# Exchange integrals and the phase of $c^k$

**Conventions.** Atomic units; Condon–Shortley spherical harmonics; $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, so $C_{kq}^*=(-1)^qC_{k,-q}$. Spin orbitals $a=(nlm\,m_s)$ and $b=(n'l'm'm_s')$ have real radial functions $R_a,R_b$. Define

$$c^k(lm,l'm')=\int Y_{lm}^*\,C_{k,m-m'}\,Y_{l'm'}\,d\Omega$$
$$=(-1)^m\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}.$$

These numbers are real. The multipole expansion is

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\sum_q C_{kq}^*(1)\,C_{kq}(2).$$

**Configuration 2s2p.** Take fixed orbitals and a filled $1s^2$ shell. For $M_L=1$, $M_S=0$ the determinants $|2s^+2p_1^-|$ and $|2s^-2p_1^+|$ have equal diagonal energies and off-diagonal element $-K$. The eigenvalues lie $K$ above and below the diagonal. The symmetric combination is the triplet, so

$$\Delta\equiv E(^1P)-E(^3P)=K-(-K),$$

where $K$ is the exchange integral for parallel spins.

## Wrong attempt: the result is false

Integration over the angles, with $q=m'-m$, gives

$$K=\sum_k G^k\,\langle lm|C_{kq}^*|l'm'\rangle\langle l'm'|C_{kq}|lm\rangle .$$

The first factor is the conjugate of the second, so both equal $c^k(l'm',lm)$. Swap the arguments in one of them:

$$c^k(l'm',lm)=c^k(lm,l'm').\qquad(\text{W})$$

Then $K=\sum_k c^k(lm,l'm')\,c^k(l'm',lm)\,G^k$. For an $s$ and a $p_m$ orbital only $k=1$ survives, with

$$c^1(00,1m)=\frac{(-1)^m}{\sqrt3},\qquad c^1(1m,00)=\frac1{\sqrt3}.$$

For $m=1$ this yields $K=-G^1/3$ and $\Delta=-2G^1/3$: the singlet lies below the triplet.

## Symptom

- With $\rho=b^*a$ (spatial parts), $K=\iint\rho^*(1)\rho(2)/r_{12}$. In Fourier space this is
$$K=\int\frac{d^3p}{(2\pi)^3}\,\frac{4\pi}{p^2}\,|\tilde\rho(\mathbf p)|^2>0 .$$
A negative $K$ is impossible.
- For $m=0$ the same formula gives $K=+G^1/3$. The splitting $\Delta$ would then depend on $M_L$, against rotational invariance.

## Faulty line

Line (W) lacks a phase. Conjugate the defining integral, which is real:

$$c^k(lm,l'm')=\int Y_{l'm'}^*\,C_{k,m-m'}^*\,Y_{lm}\,d\Omega=(-1)^{m-m'}c^k(l'm',lm).$$

For $s$ and $p_{\pm1}$ the phase is $-1$.

## Mended derivation

Both factors in $K$ equal $c^k(l'm',lm)$. Swapping both squares the phase away. With the spin sum included,

$$K=\delta_{m_sm_s'}\sum_k\left[c^k(lm,l'm')\right]^2G^k,$$
$$G^k=\iint R_aR_b(r_1)\,R_aR_b(r_2)\,\frac{r_<^k}{r_>^{k+1}}\,r_1^2r_2^2\,dr_1dr_2 .$$

In the Coulomb integral each electron keeps its orbital, so $q=0$ and

$$J=\sum_k c^k(lm,lm)\,c^k(l'm',l'm')\,F^k,$$

where $F^k$ has $R_a^2(r_1)R_b^2(r_2)$ in place of the exchange products.

The 3j symbols with zero lower row require:

- $F^k$: $k$ even, $0\le k/2\le\min(l,l')$;
- $G^k$: $l+k+l'$ even, $|l-l'|\le k\le l+l'$.

For $2s2p$ with parallel spins and every $m$:

$$J=F^0,\qquad K=\tfrac13G^1,\qquad \Delta=\tfrac23G^1 .$$

## Size of the error along the Be sequence

Model: hydrogenic $s$ and $p$ orbitals of the shell $n=2$ with common charge $\zeta=Z-\sigma$ and an assumed screening $\sigma=$ 2. With $x=\zeta r$, the product of the radial functions times $r^2dr$ becomes $u(x)\,dx$, where

$$u(x)=\frac{x^3(1-x/2)e^{-x}}{\sqrt{48}} .$$

The two orderings of $r_1,r_2$ contribute equally:

$$G^1=g\,\zeta E_h,\qquad g=2\int_0^\infty\frac{u(x)}{x^2}\int_0^x y\,u(y)\,dy\,dx .$$

The integral gives $g=$ 0.08789. Model energies in eV:

| $Z$ | $G^1$ | correct $\Delta$ | wrong $\Delta$ | wrong − correct |
|---|---|---|---|---|
| 4 (Be) | 4.78 | 3.19 | −3.19 | −6.38 |
| 5 (B⁺) | 7.17 | 4.78 | −4.78 | −9.57 |
| 6 (C²⁺) | 9.57 | 6.38 | −6.38 | −12.8 |
| 7 (N³⁺) | 12.0 | 7.97 | −7.97 | −15.9 |
| 8 (O⁴⁺) | 14.3 | 9.57 | −9.57 | −19.1 |

The error in $\Delta$ is $-\tfrac43G^1=-\tfrac43g\,\zeta E_h$. Its magnitude is twice the correct splitting for each $Z$ and grows linearly with $\zeta$. The lost phase reverses the order of $^1P$ and $^3P$ in the $M_L=\pm1$ blocks.

Does the wrong splitting come any closer to the correct one along the sequence? The plot shows both values of $\Delta$ against $Z$ in the hydrogenic model, with the screening held at $\sigma=$ 2; the lines have meaning at integer $Z$. They lie as mirror images about $\Delta=0$ and move apart as $Z$ grows, so the level order stays reversed and the error increases.

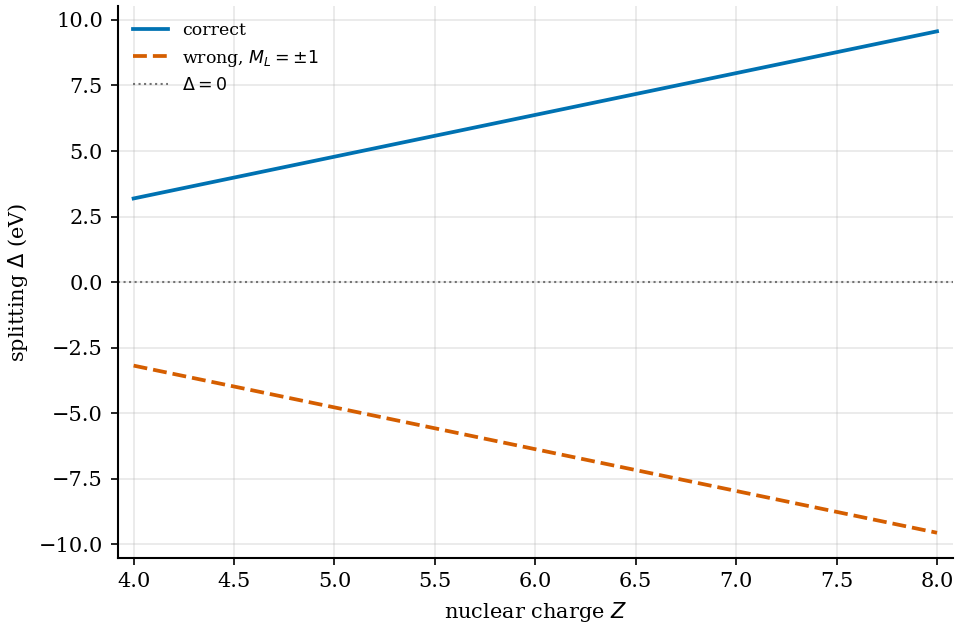

